# Optical energy needed by a linear photoconductive switch

## Statement

A light pulse fills the gap of a photoconductive switch with electron–hole pairs. The pulse energy that must fall on the entrance face to bring the switch to the on-resistance $R_\text{on}$ is

$$E_\text{opt}=\frac{h\nu\,L^2}{q\,\eta\,(1-R)\,(\mu_n+\mu_p)\,R_\text{on}}. \tag{1}$$

Here $L$ is the distance between the electrodes, $h\nu$ the photon energy, $q>0$ the elementary charge, and $\mu_n$ and $\mu_p$ are the positive electron and hole mobilities. The power reflectance of the entrance face is $R$, a pure number distinct from the resistance $R_\text{on}$. The quantum yield $\eta$ is the mean number of pairs created per absorbed photon.

Two further results show what happens when one premise of (1) is relaxed.

- **Distribution of the pairs.** A given number of pairs, however distributed in the gap, cannot produce a resistance below the one it produces when its density is uniform along the current direction.
- **Duration of the pulse.** If pairs recombine with lifetime $\tau$ during a pulse of length $t_p$, the energy $E$ needed to reach $R_\text{on}$ at the end of the pulse satisfies
$$E_\text{opt}\le E\le E_\text{opt}\,e^{t_p/\tau}. \tag{2}$$

## Premises

The semiconductor is a straight bar of cross-section $A$. Its electrodes cover the end faces $x=0$ and $x=L$, and its side faces are insulating. The light enters through one side face.

1. The whole beam meets the entrance face within the gap. A fraction $R$ of its energy is reflected there, and all entering light is absorbed in the bar.
2. The pair density $n$ does not depend on $x$. It may vary over the cross-section, for instance with depth below the entrance face.
3. The pulse is short compared with the lifetime, $t_p/\tau\to0$, and no pairs are lost at the electrodes during the pulse.
4. Electrons and holes have the same density $n$. Carriers present in the dark are left out.
5. The current density is ohmic, $\mathbf J=-\sigma\nabla\varphi$, with mobilities independent of position, density and field. This is the meaning of "linear".
6. The electrodes are equipotentials without contact resistance. The on-resistance is the ratio of voltage to stationary current for the density present at the end of the pulse.

## Proof of the energy formula

**Step 1: from energy to pairs.** The energy entering the bar is $(1-R)E_\text{opt}$. By premise 1 all of it is absorbed, so the number of absorbed photons is $(1-R)E_\text{opt}/h\nu$. Multiplication by the yield gives the number of pairs created. By premise 3 they are all still present at the end of the pulse:

$$N=\frac{\eta(1-R)E_\text{opt}}{h\nu}. \tag{3}$$

**Step 2: from pairs to conductivity.** Electrons and holes drift in opposite directions and carry opposite charges, so their currents add. With equal densities,

$$\sigma=q\mu n,\qquad \mu\equiv\mu_n+\mu_p. \tag{4}$$

**Step 3: the potential.** Let the electrode at $x=0$ have potential $V$ and the one at $x=L$ potential zero. The function

$$\varphi_0(x)=V\left(1-\frac{x}{L}\right) \tag{5}$$

meets both values. It also satisfies the equation of stationary current. Since $\varphi_0$ depends on $x$ alone and $\sigma$ does not depend on $x$,

$$\nabla\cdot(\sigma\nabla\varphi_0)=\frac{\partial}{\partial x}\left(-\frac{\sigma V}{L}\right)=0.$$

The current flows parallel to $x$, hence parallel to the side faces, and none crosses them. Thus $\varphi_0$ is the potential in the bar, even if $\sigma$ varies with depth.

**Step 4: the resistance.** The field $V/L$ is the same at every point of a cross-section. The current is therefore

$$I=\int_A\sigma\,\frac VL\,dA=\frac{q\mu V}{L}\int_A n\,dA.$$

Because $n$ is independent of $x$, the total number of pairs is $N=L\int_A n\,dA$. Substitution gives $I=q\mu NV/L^2$, and hence

$$R_\text{on}=\frac VI=\frac{L^2}{q\mu N}. \tag{6}$$

**Step 5: elimination of the pair number.** Equation (6) requires $N=L^2/(q\mu R_\text{on})$. Equating this with (3) and solving for the energy yields (1). $\square$

The cross-section has dropped out: at fixed $N$, a larger area lowers the density in the same proportion as it widens the current path. The square of $L$ has two sources. At fixed $N$, a longer gap has fewer pairs per unit length and also a longer current path.

An exponential depth profile shows the cancellation explicitly. Let the bar have width $w$ and a depth large enough to be treated as infinite, and let the absorption coefficient be $k$. Then

$$n(y)=\frac{Nk}{Lw}e^{-ky},\qquad \frac1{R_\text{on}}=\int_0^\infty q\mu\,n(y)\,\frac{w}{L}\,dy=\frac{q\mu N}{L^2}.$$

The absorption coefficient disappears from the resistance, in agreement with (6).

## Proof that uniformity along the current is optimal

Drop premise 2 and let $n$ be any smooth positive density containing $N$ pairs. Denote the true potential by $\varphi$ and the resulting resistance by $R_s$. The linear function $\varphi_0$ of (5) now serves as a comparison function. Put $\delta=\varphi_0-\varphi$, which vanishes on both electrodes. Integration over the bar gives

$$\int\sigma|\nabla\varphi_0|^2d^3r=\int\sigma|\nabla\varphi|^2d^3r+2\int\sigma\nabla\varphi\cdot\nabla\delta\,d^3r+\int\sigma|\nabla\delta|^2d^3r.$$

The middle integral vanishes. Since $\nabla\cdot(\sigma\nabla\varphi)=0$, its integrand equals $\nabla\cdot(\delta\,\sigma\nabla\varphi)$, and the divergence theorem turns it into a surface integral. On the electrodes $\delta=0$; on the side faces the normal current is zero.

The first integral on the right is the Joule power $V^2/R_s$. The last integral is not negative. Therefore

$$\frac{V^2}{R_s}\le\int\sigma|\nabla\varphi_0|^2d^3r=\frac{V^2}{L^2}\,q\mu\int n\,d^3r=\frac{q\mu N V^2}{L^2},$$

which is equivalent to

$$R_s\ge\frac{L^2}{q\mu N}. \tag{7}$$

By (6), a density independent of $x$ attains this bound. For fixed $h\nu$, $\eta$ and $R$, equation (1) thus gives the least energy among all such distributions. $\square$

**Example of the penalty.** Let the density be uniform over the cross-section but modulated along the gap:

$$n(x)=\frac{N}{AL}\left[1+m\cos\frac{2\pi x}{L}\right],\qquad 0\le m<1.$$

The cosine averages to zero, so the number of pairs remains $N$. Slices of the bar are in series, and with $u=x/L$

$$R_s=\int_0^L\frac{dx}{q\mu n(x)A}=\frac{L^2}{q\mu N}\int_0^1\frac{du}{1+m\cos2\pi u}.$$

The integrand is symmetric about $u=1/2$, so the integral is twice that over the first half. The substitution $t=\tan\pi u$ gives $\cos2\pi u=(1-t^2)/(1+t^2)$ and $du=dt/[\pi(1+t^2)]$. Hence

$$\int_0^1\frac{du}{1+m\cos2\pi u}=\frac2\pi\int_0^\infty\frac{dt}{(1+m)+(1-m)t^2}=\frac1{\sqrt{1-m^2}}.$$

Since the resistance is inversely proportional to the pulse energy, reaching the same $R_\text{on}$ takes $1/\sqrt{1-m^2}$ times the energy (1).

## Proof of the pulse-length bound

Restore premise 2, but allow a finite ratio $t_p/\tau$. Let every pair recombine with the same constant lifetime $\tau$, and let $P(t)$ be the incident optical power. The pair number starts from zero and obeys

$$\frac{dN}{dt}=g(t)-\frac N\tau,\qquad g(t)=\frac{\eta(1-R)P(t)}{h\nu}.$$

Multiplication by $e^{t/\tau}$ turns this into $d(Ne^{t/\tau})/dt=g\,e^{t/\tau}$. Integration from zero to $t_p$ gives

$$N(t_p)=\int_0^{t_p}g(t)\,e^{-(t_p-t)/\tau}\,dt. \tag{8}$$

The exponential lies between $e^{-t_p/\tau}$ and 1 throughout the interval. The surviving fraction $s$, defined as $N(t_p)$ divided by the number of pairs created, therefore lies between the same limits. To have the number of pairs required by (6) at $t_p$, the pulse must carry $E=E_\text{opt}/s$. This proves (2) for every pulse shape, and $t_p/\tau\to0$ returns (1). $\square$

For a rectangular pulse, $g$ is constant and (8) gives

$$s=\frac{\tau}{t_p}\left(1-e^{-t_p/\tau}\right). \tag{9}$$

How much more energy does a pulse need when pairs recombine while it lasts? The plot shows $E/E_\text{opt}$ against $t_p/\tau$ for a rectangular pulse, together with the two limits of (2), which hold for every pulse shape. The limits nearly coincide for short pulses and then separate: at $t_p=\tau$ the rectangular pulse needs 1.58 times $E_\text{opt}$, while the upper limit is 2.72 times $E_\text{opt}$.

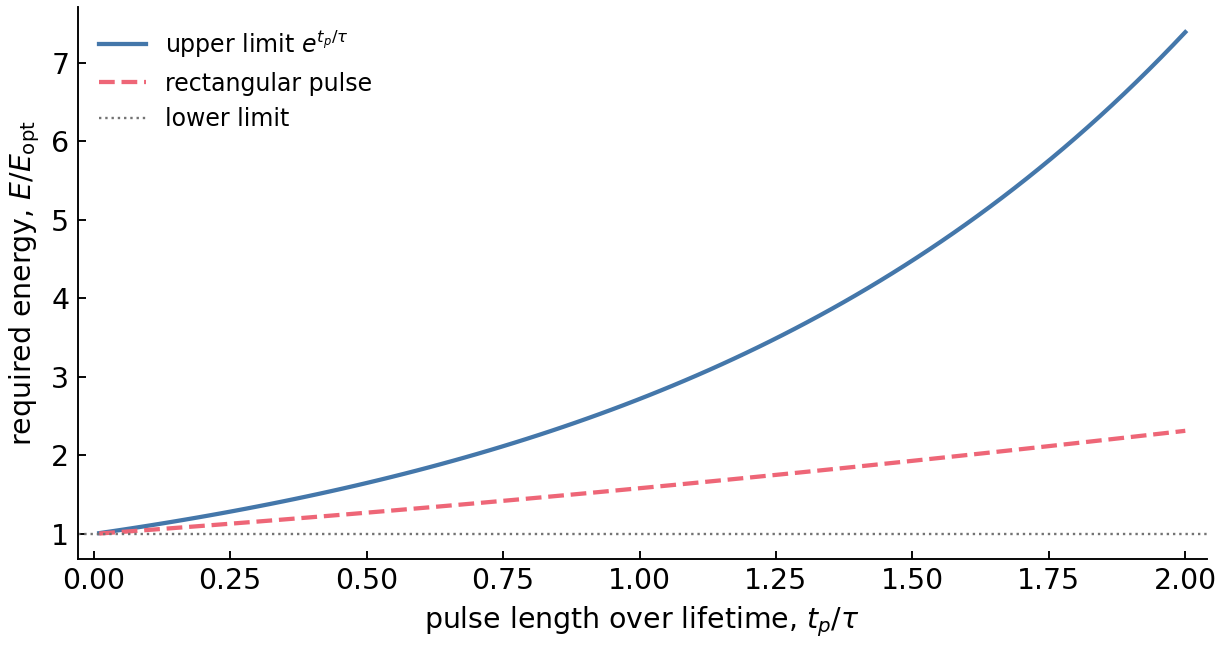

## Numerical illustration: a hot 4H-SiC switch

Consider a model 4H-SiC switch at 500 K with a gap of 1 mm. It is to reach 1 Ω under a rectangular pulse of 5 ns at a vacuum wavelength of 355 nm. All entering light is assumed to be absorbed.

**Photon energy.** From $h\nu=hc/\lambda$ one obtains 3.49 eV. The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated), and the model assumes this value at the operating temperature. The photon energy lies above the gap and below twice the gap. If a pair costs at least the gap energy, supplied by the photon alone, one photon can create at most one pair. The assumed yield $\eta=$ 0.9 respects this limit. The assumed reflectance is $R=$ 0.2.

**Reduced mobilities.** The model assumes $\mu_n=$ 800 and $\mu_p=$ 100 cm² V⁻¹ s⁻¹ at a reference temperature $T_0$, assumed to be 300 K. Both are assumed to vary as $(T/T_0)^{-a}$ with an assumed exponent $a=$ 2.5. At the operating temperature this gives

- $\mu_n=$ 223 cm² V⁻¹ s⁻¹,
- $\mu_p=$ 27.9 cm² V⁻¹ s⁻¹,
- $\mu_n+\mu_p=$ 251 cm² V⁻¹ s⁻¹.

**Energy.** Equation (6) requires $N=$ 2.49 × 10¹⁴ pairs, and (1) gives

$$E_\text{opt}=\frac{(h\nu/q)\,L^2}{\eta(1-R)(\mu_n+\mu_p)R_\text{on}},$$

which evaluates to **0.193 mJ**. With the reference-temperature mobilities and all other inputs unchanged, the result would be 0.0539 mJ. The reduced mobilities raise the required energy by the factor $(T/T_0)^a=$ 3.59.

**Recombination during the pulse.** For an assumed lifetime of 500 ns, equation (9) raises the energy by 0.50 %, to 0.1942 mJ. The bound (2) allows an increase of at most 1.0 %. These energies belong to the model with its assumed mobilities, yield, reflectance and lifetime.